# Exponential barrier control of exchange between two silicon dots

Two electrons sit in neighbouring dots along the channel of a silicon fin transistor. A gate between the dots sets the height $V$ of a barrier of width $w$. The derivation below gives the exchange energy $J$ as a function of $w$ and $V$, and from it the sensitivity of $\ln J$ to the barrier height.

## 1. Premises and conventions

**Geometry.** Let $x$ run along the fin, with $x=0$ at the middle of the barrier. The potential energy is

- $V$ for $|x|<w/2$ (barrier),
- $0$ for $w/2<|x|<w/2+a$ (two equal dots of width $a$),
- infinite beyond (hard outer walls).

The confinement across the fin is the same at every $x$. The motion along $x$ therefore separates, and the transverse energy is a constant that is left out. Energies $E$ and $V$ are measured from the bottom of the dots.

**Electron.** The electron has one effective mass $m$ along $x$, equal in dots and barrier. One valley state is kept, the same in both dots, and tunnelling preserves it. Spin-orbit coupling and magnetic field are set to zero.

**Two electrons.** One orbital per dot is kept, and the dots are at equal energy. Double occupation of a dot costs an energy $U$, measured relative to one electron in each dot. $U$ is held fixed when $V$ changes, and direct Coulomb exchange between the dots is set to zero.

**Limits.** The barrier is thick, $\kappa w\gg1$, and the leading term in $e^{-\kappa w}$ is kept. The tunnel coupling $t$ obeys $t\ll U$, and the leading term in $t/U$ is kept.

**Sign of $J$.** $J=E_{\text{triplet}}-E_{\text{singlet}}$, so a positive $J$ puts the singlet lowest.

For $0<E<V$ define

$$k=\frac{\sqrt{2mE}}{\hbar},\qquad \kappa=\frac{\sqrt{2m(V-E)}}{\hbar}.$$

## 2. Matching at the barrier

The potential is symmetric in $x$, so the one-electron states can be taken even or odd. In the right dot, the solution that vanishes at the hard wall is

$$\psi(x)\propto\sin\!\left[k\left(\tfrac{w}{2}+a-x\right)\right].$$

Its logarithmic derivative at $x=w/2$ is $\psi'/\psi=-k\cot(ka)$.

Inside the barrier the Schrödinger equation reads $\psi''=\kappa^2\psi$. The even solution is $\cosh\kappa x$ and the odd one is $\sinh\kappa x$. Their logarithmic derivatives at $x=w/2$ are $\kappa\tanh(\kappa w/2)$ and $\kappa\coth(\kappa w/2)$.

Since the mass is the same on both sides, $\psi$ and $\psi'$ are continuous. This gives

$$k\cot(ka)=-\kappa\tanh\frac{\kappa w}{2}\quad\text{(even)},\qquad
k\cot(ka)=-\kappa\coth\frac{\kappa w}{2}\quad\text{(odd)}.$$

For $w\to\infty$ both conditions become that of an isolated dot,

$$k\cot(ka)=-\kappa .$$

Call its lowest solution $E_0$. The right side is negative, so this solution has $\pi/2<ka<\pi$.

## 3. Tunnel coupling

Define $f(E)=k\cot(ka)+\kappa$, so that $f(E_0)=0$. With

$$\tanh\frac{y}{2}=\frac{1-e^{-y}}{1+e^{-y}}=1-2e^{-y}+\dots,\qquad
\coth\frac{y}{2}=1+2e^{-y}+\dots,$$

the matching conditions become, to first order in $e^{-\kappa w}$,

$$f(E_{\text{even}})=+2\kappa e^{-\kappa w},\qquad f(E_{\text{odd}})=-2\kappa e^{-\kappa w}.$$

Both energies lie close to $E_0$, so $f(E)$ is replaced by $f'(E_0)(E-E_0)$. The derivative needs

$$\frac{dk}{dE}=\frac{m}{\hbar^2k},\qquad \frac{d\kappa}{dE}=-\frac{m}{\hbar^2\kappa},\qquad
\frac{d}{dk}\big[k\cot(ka)\big]=\cot(ka)-\frac{ka}{\sin^2(ka)}.$$

At $E_0$ we have $\cot(ka)=-\kappa/k$, and therefore $1/\sin^2(ka)=1+\kappa^2/k^2$. Insertion gives

$$f'(E_0)=-\frac{m}{\hbar^2}\left[\frac{\kappa}{k^2}+\frac{a(k^2+\kappa^2)}{k^2}+\frac1\kappa\right]
=-\frac{m}{\hbar^2}\,\frac{k^2+\kappa^2}{k^2}\left(a+\frac1\kappa\right).$$

The derivative is negative, so the even state lies below $E_0$ and the odd state above it. Define $t$ as half the splitting:

$$t=\frac{E_{\text{odd}}-E_{\text{even}}}{2}=\frac{2\kappa e^{-\kappa w}}{|f'(E_0)|}
=\frac{2\hbar^2}{m}\,\frac{k^2\kappa^2}{(k^2+\kappa^2)(1+\kappa a)}\,e^{-\kappa w}.$$

Now use $\hbar^2\kappa^2/m=2(V-E)$ and $k^2/(k^2+\kappa^2)=E/V$, where $E$ stands for $E_0$ from here on:

$$\boxed{\,t=\frac{4E(V-E)}{V(1+\kappa a)}\,e^{-\kappa w}\,}$$

The exponent is the WKB decay integral $\int\kappa\,dx$ across the barrier, which equals $\kappa w$ because $\kappa$ is constant there.

The localised orbitals are $\varphi_{L,R}=(\psi_{\text{even}}\pm\psi_{\text{odd}})/\sqrt2$, with the sign of $\psi_{\text{odd}}$ chosen so that the upper sign belongs to the left dot. Their matrix element is

$$\langle\varphi_L|H|\varphi_R\rangle=\frac{E_{\text{even}}-E_{\text{odd}}}{2}=-t .$$

## 4. From tunnel coupling to exchange

Let $c^\dagger_{L\sigma}$ and $c^\dagger_{R\sigma}$ create an electron of spin $\sigma$ in $\varphi_L$ and $\varphi_R$. Measured from the energy of two uncoupled electrons in separate dots, the Hamiltonian is

$$H=-t\sum_\sigma\left(c^\dagger_{L\sigma}c_{R\sigma}+c^\dagger_{R\sigma}c_{L\sigma}\right)+U\left(n_{L\uparrow}n_{L\downarrow}+n_{R\uparrow}n_{R\downarrow}\right).$$

Denote the empty state by $|0\rangle$ and write

$$|1\rangle=c^\dagger_{L\uparrow}c^\dagger_{R\downarrow}|0\rangle,\quad
|2\rangle=c^\dagger_{L\downarrow}c^\dagger_{R\uparrow}|0\rangle,\quad
|LL\rangle=c^\dagger_{L\uparrow}c^\dagger_{L\downarrow}|0\rangle,\quad
|RR\rangle=c^\dagger_{R\uparrow}c^\dagger_{R\downarrow}|0\rangle .$$

Hopping moves one electron onto the other. Exchanging two creation operators changes the sign, so

$$H|1\rangle=-t\left(|LL\rangle+|RR\rangle\right),\qquad H|2\rangle=+t\left(|LL\rangle+|RR\rangle\right).$$

**Triplet.** In $(|1\rangle+|2\rangle)/\sqrt2$ the two contributions cancel, and its energy is zero. The triplets with parallel spins cannot hop, because the Pauli principle forbids two equal spins in one orbital. Their energy is zero as well.

**Singlet.** For $|S\rangle=(|1\rangle-|2\rangle)/\sqrt2$ the contributions add:

$$H|S\rangle=-\sqrt2\,t\left(|LL\rangle+|RR\rangle\right)=-2t\,|D\rangle,\qquad |D\rangle=\frac{|LL\rangle+|RR\rangle}{\sqrt2}.$$

The state $|D\rangle$ has energy $U$. In the basis $|S\rangle,|D\rangle$ the Hamiltonian is

$$\begin{pmatrix}0&-2t\\-2t&U\end{pmatrix},$$

with lower eigenvalue $\tfrac12\left(U-\sqrt{U^2+16t^2}\right)$. Subtracting it from the triplet energy gives

$$J=\frac{\sqrt{U^2+16t^2}-U}{2}=\frac{8t^2}{U+\sqrt{U^2+16t^2}} .$$

For $t\ll U$ the denominator tends to $2U$, and

$$J=\frac{4t^2}{U}.$$

The square of $t$ turns the single decay factor of the tunnel coupling into a double one.

## 5. The exponential law

Insertion of the boxed tunnel coupling gives

$$\boxed{\,J=P\,e^{-2\kappa w},\qquad P=\frac{64\,E^2(V-E)^2}{U\,V^2(1+\kappa a)^2}\,}$$

The prefactor $P$ does not contain $w$. At fixed $V$, $a$ and $U$ the exchange is therefore proportional to $e^{-2\kappa w}$, and

$$\frac{\partial\ln J}{\partial w}=-2\kappa .$$

When $V$ changes, both the exponential and $P$ change. The next two sections treat them in turn.

## 6. Sensitivity to the barrier height

Hold the level $E$ and the prefactor $P$ fixed. From the definition of $\kappa$,

$$\frac{\partial\kappa}{\partial V}=\frac{1}{\hbar}\,\frac{2m}{2\sqrt{2m(V-E)}}=\frac{1}{2\hbar}\sqrt{\frac{2m}{V-E}} .$$

Multiplication by $-2w$ gives the central result:

$$\boxed{\,\left.\frac{\partial\ln J}{\partial V}\right|_{E,P}=-\frac{w}{\hbar}\sqrt{\frac{2m}{V-E}}=-\frac{\kappa w}{V-E}\,}$$

The second form shows that the sensitivity is the decay exponent $\kappa w$ of the tunnel coupling divided by the energy $V-E$. A small barrier fluctuation $\delta V$ produces, to first order, the relative exchange error

$$\frac{\delta J}{J}=-\frac{\kappa w}{V-E}\,\delta V .$$

**Finite steps.** To divide the exponential factor by $g>1$ at fixed $E$, the decay constant must rise from $\kappa$ to $\kappa'$ with $2w(\kappa'-\kappa)=\ln g$. Since $V-E$ is proportional to $\kappa^2$, the new height above the level is

$$(V-E)'=(V-E)\left(1+\frac{\ln g}{2\kappa w}\right)^2 .$$

To multiply the factor by $g$, the plus sign becomes a minus sign, with the condition $\ln g<2\kappa w$. With $s=\ln g/(2\kappa w)$, the step up is $(V-E)\,s\,(2+s)$ and the step down is $(V-E)\,s\,(2-s)$. At fixed $E$, multiplying the exponential factor by $g$ thus takes a smaller barrier change than dividing it by $g$.

## 7. Level shift and prefactor

In the model, $E$ follows from $V$, because the orbital reaches into the barrier. Differentiate the isolated-dot condition $f(E,V)=0$ with respect to $V$. With $\partial\kappa/\partial V=m/(\hbar^2\kappa)$ at fixed $E$ and the result for $f'(E_0)$,

$$\eta\equiv\frac{dE}{dV}=-\frac{m/(\hbar^2\kappa)}{f'(E_0)}=\frac{k^2}{(k^2+\kappa^2)(1+\kappa a)}=\frac{E}{V(1+\kappa a)} .$$

Since $E<V$, $\eta$ lies between 0 and 1. The height above the level changes by $d(V-E)=(1-\eta)\,dV$, so the exponential part of the slope becomes

$$\frac{d(-2\kappa w)}{dV}=-\frac{\kappa w}{V-E}\,(1-\eta).$$

For the prefactor, take the logarithm of $P$ and differentiate each factor, with $d\kappa/dV=\kappa(1-\eta)/[2(V-E)]$:

$$\frac{d\ln P}{dV}=2\left[\frac{\eta}{E}+\frac{1-\eta}{V-E}-\frac1V-\frac{\kappa a(1-\eta)}{2(V-E)(1+\kappa a)}\right].$$

The first and third terms combine to $-\kappa a/[V(1+\kappa a)]$. The second and fourth combine to $(1-\eta)(2+\kappa a)/[2(V-E)(1+\kappa a)]$. Hence

$$\frac{d\ln P}{dV}=\frac{1}{1+\kappa a}\left[\frac{(2+\kappa a)(1-\eta)}{V-E}-\frac{2\kappa a}{V}\right].$$

The full slope in the model is the sum

$$\frac{d\ln J}{dV}=-\frac{\kappa w}{V-E}(1-\eta)+\frac{d\ln P}{dV}.$$

At fixed $V$ and $a$, the first term grows in proportion to $w$, while $\eta$ and $d\ln P/dV$ do not depend on $w$. For a thick barrier the exponential therefore sets the slope. The boxed result of Section 6 is its part at fixed level and prefactor.

## 8. Numerical illustration: two dots in a silicon fin

The barrier has $w=$ 15 nm and $V-E=$ 10 meV. The model further uses an assumed effective mass of 0.2 free-electron masses, an assumed dot width $a=$ 16 nm and an assumed charging energy $U=$ 5 meV. The values below belong to this model.

**Decay.** The decay constant is $\kappa=$ 0.229 nm⁻¹. It gives $\kappa w=$ 3.44 and an exponential factor $e^{-2\kappa w}=$ 0.00103.

**Level.** With $\kappa a=$ 3.67, the isolated-dot condition gives $ka=$ 2.54. The level is then $E=$ 4.79 meV and the barrier height $V=$ 14.8 meV. A second bound level would need $a\sqrt{k^2+\kappa^2}>3\pi/2$. The value here is 4.46, below that threshold, so the isolated dot has one bound level.

**Exchange.** The chain from tunnel coupling to exchange gives:

| Quantity | Value |
|---|---|
| $t$ from the boxed formula | 89.3 µeV |
| $t$ from the matching conditions without expansion | 89.3 µeV |
| $J=4t^2/U$, with $t$ from the boxed formula | 6.38 µeV |
| $J$ from the square-root formula, with the same $t$ | 6.37 µeV |

**Sensitivity.** At fixed level and prefactor,

$$\left.\frac{\partial\ln J}{\partial V}\right|_{E,P}=-\frac{w}{\hbar}\sqrt{\frac{2m}{V-E}}$$

has the value −0.344 meV⁻¹. An assumed barrier fluctuation of 0.01 meV then changes $J$ by 0.34 % in magnitude.

The level shift has $\eta=$ 0.0694, which brings the exponential part of the slope to −0.320 meV⁻¹. The prefactor contributes 0.0067 meV⁻¹, and the full slope is −0.313 meV⁻¹.

The exchange falls more steeply with $V-E$ when the barrier is wider. The curves show $J=4t^2/U$ on a logarithmic scale for three barrier widths, with $t$ from the boxed formula and $E$ from the isolated-dot condition at each point. The dot width $a=$ 16 nm, the charging energy $U=$ 5 meV and the effective mass of 0.2 free-electron masses are held fixed.

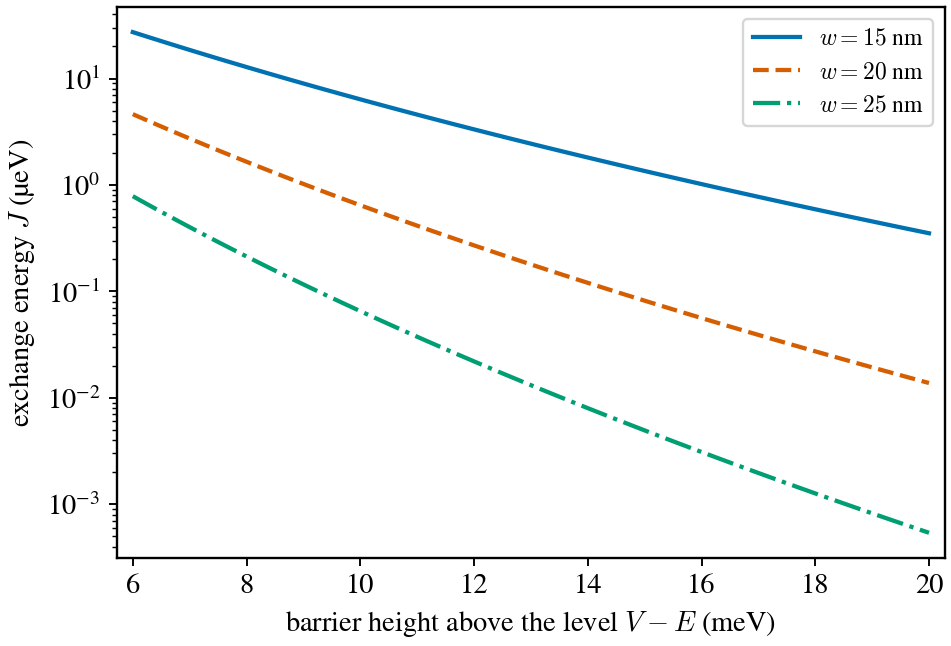

**Switching by a factor of ten.** At fixed $E$, dividing the exponential factor by ten requires raising the barrier by 7.82 meV. Multiplying it by ten requires lowering the barrier by 5.58 meV.